Dear colleague,

An electron that obeys the Dirac equation in a one-dimensional lattice of δ-function sites has one dispersion relation when the sites shift its potential energy and another when they shift its mass. I derive both for you below, as equations (9) and (10), and then evaluate their gaps for a period of ten Compton lengths.

Premises and conventions

I set ħ = c = 1 until the numerical illustration. Matrices are written row by row, I is the unit matrix, and a prime means d/dx. There are four premises.

First, a single particle of mass m moves along x in static external fields, without interaction with other particles and without pair creation. Its stationary states are two-component spinors ψ that satisfy

[−iσ₁ d/dx + σ₃(m + S(x)) + V(x)] ψ = Eψ,   (1)

with σ₁ = [[0, 1], [1, 0]] and σ₃ = [[1, 0], [0, −1]]. The energy E includes the rest energy. The field V is the potential energy from the time component of a vector potential, and I call it the vector type. The field S adds to the mass, and I call it the scalar type.

Second, the lattice is infinite and has period L. One of the two fields equals g Σⱼ f(x − jL), summed over all integers j, and the other is zero. The profile f is non-negative, has unit area, and vanishes outside 0 ≤ x ≤ a, where a < L. The strength g is thus the area of one site, a real dimensionless number.

Third, a δ site means the limit a → 0 at fixed g, E and m, taken after the equation has been solved for finite a. The spinor will turn out to jump at a site, so the product of δ(x) and ψ has no value until such a rule is given.

Fourth, an energy is allowed when (1) has a nonzero solution that is bounded on the whole line.

Step 1. A real first-order system

Write the upper component of ψ as u and the lower one as −iw. The two rows of (1) become

−w′ + (m + S + V)u = Eu,
−iu′ − i(V − m − S)w = −iEw.

Solving for the derivatives gives

u′ = (E − V + m + S)w,
w′ = −(E − V − m − S)u.

For the column Φ = (u, w) this reads

Φ′ = (A₀ + V Jᵥ + S Jₛ)Φ,   (2)

with the three real, traceless matrices

A₀ = [[0, E + m], [−(E − m), 0]],
Jᵥ = [[0, −1], [1, 0]],
Jₛ = [[0, 1], [1, 0]].

Direct multiplication shows that Jᵥ² = −I, Jₛ² = I and A₀² = −p²I, where

p² = E² − m².   (3)

Step 2. Propagation between sites

Between sites both fields vanish, so a stretch of length L multiplies Φ by M₀ = exp(A₀L). Since A₀² = −p²I, the even powers in the exponential series sum to a cosine and the odd powers to a sine:

M₀ = cos(pL) I + [sin(pL)/p] A₀.   (4)

Both coefficients are even in p, so the sign chosen for the root of (3) does not matter, and M₀ is real even when p is imaginary. Its determinant is cos²(pL) + (E² − m²) sin²(pL)/p² = 1.

Step 3. Passage through one site

Let J stand for Jᵥ or Jₛ, according to the type of lattice. Inside the site at the origin, (2) becomes Φ′ = (A₀ + g f J)Φ. Define θ(x) as g times the integral of f from 0 to x, so that θ runs from 0 to g across the site, and substitute Φ = exp(θJ)χ. The derivative of the exponential is g f J exp(θJ), which cancels the potential term and leaves

χ′ = exp(−θJ) A₀ exp(θJ) χ.

In the matrix norm belonging to the Euclidean length, J has norm 1 and A₀ has norm |E| + m. Because |θ| ≤ |g|, the matrix acting on χ has norm at most K = (|E| + m) exp(2|g|), whatever the width and shape of the site. Grönwall's inequality then gives

|χ(a) − χ(0)| ≤ [exp(Ka) − 1] |χ(0)|,

and the right side vanishes as a → 0. In that limit χ is continuous across the site, and Φ is multiplied by

D = exp(gJ).   (5)

The profile f has dropped out, apart from its area. Summing the series with Jᵥ² = −I and Jₛ² = I gives

vector: D = cos g I + sin g Jᵥ,
scalar: D = cosh g I + sinh g Jₛ.   (6)

A vector site rotates the pair (u, w) through the angle g, and a scalar site applies a hyperbolic rotation to it. The determinants are cos²g + sin²g and cosh²g − sinh²g, both equal to 1.

Step 4. The condition for an allowed energy

Start just to the left of a site, cross it, and travel to a point just to the left of the next one. This multiplies Φ by the cell matrix M = M₀D, which is real and has determinant 1. With Δ defined as half the trace of M, the eigenvalues λ of M satisfy

λ² − 2Δλ + 1 = 0.   (7)

If |Δ| > 1, the roots are real, one larger and one smaller than 1 in modulus. One eigenvector then grows without bound under repeated steps to the right, and the other under repeated steps to the left. Every nonzero solution contains at least one of them, so the energy is forbidden.

If |Δ| ≤ 1, we can write Δ = cos(kL) with real k, and the roots of (7) are exp(±ikL). An eigenvector of M then generates a solution with Φ(x + L) = exp(ikL)Φ(x). This solution is bounded, so the energy is allowed, and k is its Bloch wave number, defined modulo 2π/L. The dispersion relation is therefore

cos(kL) = Δ = ½ tr(M₀D).   (8)

Step 5. The trace

Write (6) as D = C I + s J, where (C, s) is (cos g, sin g) or (cosh g, sinh g). Multiplying by (4) produces four terms. The two that are proportional to A₀ alone or to J alone are traceless, which leaves

Δ = C cos(pL) + s [sin(pL)/p] · ½ tr(A₀J).

The products needed are diagonal:

A₀Jᵥ = [[E + m, 0], [0, E − m]],
A₀Jₛ = [[E + m, 0], [0, −(E − m)]].

Their half traces are E and m. For the vector lattice we obtain

cos(kL) = cos g cos(pL) + (E/p) sin g sin(pL),   (9)

and for the scalar lattice

cos(kL) = cosh g cos(pL) + (m/p) sinh g sin(pL).   (10)

These are the Dirac Kronig-Penney relations. Under the four premises they hold for every real g and E and every L > 0. For |E| < m, put p = iκ with κ = √(m² − E²), so that cos(pL) becomes cosh(κL) and sin(pL)/p becomes sinh(κL)/κ. At p = 0 these two factors are 1 and L.

What the relations imply

Equation (10) contains E through p² alone, so the scalar spectrum is symmetric under E → −E. Equation (9) is unchanged when E and g change sign together. Replacing g by g + π reverses the sign of its right side, which shifts k by π/L and leaves the allowed energies as they were. For m = 0 it reduces to cos(kL) = cos(EL − g), so a massless particle in the vector lattice has no gaps at any strength.

For the nonrelativistic limit, take E > 0 and let m → ∞ with p, L and the product mg fixed. Then cos g and cosh g tend to 1, while E sin g and m sinh g both tend to mg. The two relations merge into

cos(kL) = cos(pL) + (mg/p) sin(pL).   (11)

This is the dispersion of the Schrödinger equation with the same sites and with kinetic energy p²/(2m). In that equation a site multiplies the pair (u, u′) by [[1, 0], [2mg, 1]], a free stretch multiplies it by [[cos(pL), sin(pL)/p], [−p sin(pL), cos(pL)]], and half the trace of the product is the right side of (11).

The gaps

From here on I take m > 0, E > m, p > 0 and 0 < g < π/2. Each of (9), (10) and (11) has the form Δ = C cos(pL) + B sin(pL) with positive C and B. Define φ between 0 and π/2 by tan φ = B/C, and ρ > 0 by C² + B² = 1 + ρ². Then

Δ = √(1 + ρ²) cos(pL − φ).

Using E² = p² + m² to simplify C² + B², we find

vector: tan φ = (E/p) tan g, ρ = (m/p) sin g,
scalar: tan φ = (m/p) tanh g, ρ = (E/p) sinh g,
Schrödinger: tan φ = ρ = mg/p.   (12)

The condition |Δ| > 1 is equivalent to tan²(pL − φ) < ρ². An energy is thus forbidden when pL − φ lies closer than arctan ρ to a multiple nπ. The lower edge p₋ and the upper edge p₊ of gap number n obey

p₋L = nπ + φ(p₋) − arctan ρ(p₋),
p₊L = nπ + φ(p₊) + arctan ρ(p₊).   (13)

For n ≥ 1 each equation has one root. To see this, note that tan φ and ρ are constant multiples of m/p or E/p, whose logarithmic derivatives with respect to p are −1/p and −m²/(pE²). Both are at most 1/p in magnitude. Since y/(1 + y²) ≤ 1/2 for any y, the angles φ and arctan ρ each have a slope of at most 1/(2p) in magnitude. The right sides of (13) are bounded and exceed π/2, so a root exists and has pL > 1. In that range the left sides rise faster than the right sides, so the root is unique.

Let Wₙ be the energy width of gap n. Subtracting the two equations (13) gives

(p₊ − p₋)L = φ(p₊) − φ(p₋) + arctan ρ(p₊) + arctan ρ(p₋).

By the slope bound, the difference of the two phases is at most a fraction 1/(2p₋L) of the left side. Now let n → ∞, after the limit a → 0 of the third premise. That fraction tends to zero, and both p₋L/(nπ) and p₊L/(nπ) tend to 1. The slope dE/dp tends to 1 for the Dirac particle and equals p/m for the Schrödinger particle. Inserting ρ from (12) gives

vector: Wₙ ≈ 2m sin g/(nπ),
scalar: Wₙ ≈ (2/L) arctan(sinh g),
Schrödinger: Wₙ ≈ 2g/L,   (14)

where ≈ means that the ratio of the two sides tends to 1. The vector gaps close as 1/n, whereas the scalar gaps approach a constant width.

Numerical illustration

Take an electron, with mc² = 511 keV. By Compton length I mean the reduced one, ƛ = ħ/(mc) = 0.386 pm. The period is L = ℓƛ with ℓ = 10, that is, L = 3.86 pm. For the strength I take the assumed model value g = 0.5, which corresponds to a site area għc = 98.7 eV nm. The numbers that follow belong to this model lattice.

Restore ħ and c, and put z = pL/ħ. The ratios m/p and E/p in (12) become ℓ/z and √(1 + ℓ²/z²). The kinetic energy is mc²[√(1 + z²/ℓ²) − 1] for the Dirac particle and mc²z²/(2ℓ²) for the Schrödinger particle. Solving (13) with n = 1 places the first gap between these kinetic energies:

vector: 25.9 keV to 56.3 keV,
scalar: 23.5 keV to 55.6 keV,
Schrödinger: 25.2 keV to 57.9 keV.

You can check the placement at z = π, where the Dirac kinetic energy is 24.6 keV. There (9) gives Δ = −cos g = −0.878, an allowed energy, and (10) gives Δ = −cosh g = −1.13, a forbidden one. At the same z, equation (11) gives Δ = −1, the lower edge of the Schrödinger gap.

The widths Wₙ from (13), in keV, are:

n = 1: vector 30.5, scalar 32.0, Schrödinger 32.7
n = 3: vector 31.5, scalar 44.1, Schrödinger 45.5
n = 10: vector 14.5, scalar 48.5, Schrödinger 50.4
n = 100: vector 1.56, scalar 49.1, Schrödinger 51.1

For n = 100 the limiting forms (14) give 1.56, 49.1 and 51.1 keV, each within one percent of the corresponding entry. At the first gap the vector and scalar widths differ by less than ten percent, while at the hundredth the scalar gap is 31.5 times as wide as the vector gap.

The vector gaps start out nearly as wide as the scalar and Schrödinger gaps but then close along the 1/n line of (14), while the other two level off at 49.1 and 51.1 keV. The figure shows this on logarithmic axes, with the widths Wₙ from (13) for ℓ = 10 and g = 0.5. I have solved (13) for continuous n to draw the curves, but only integer n corresponds to a gap.

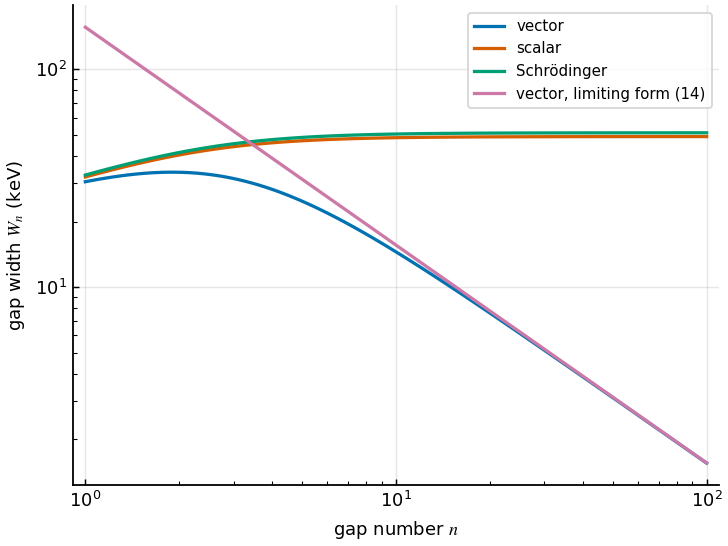

With best regards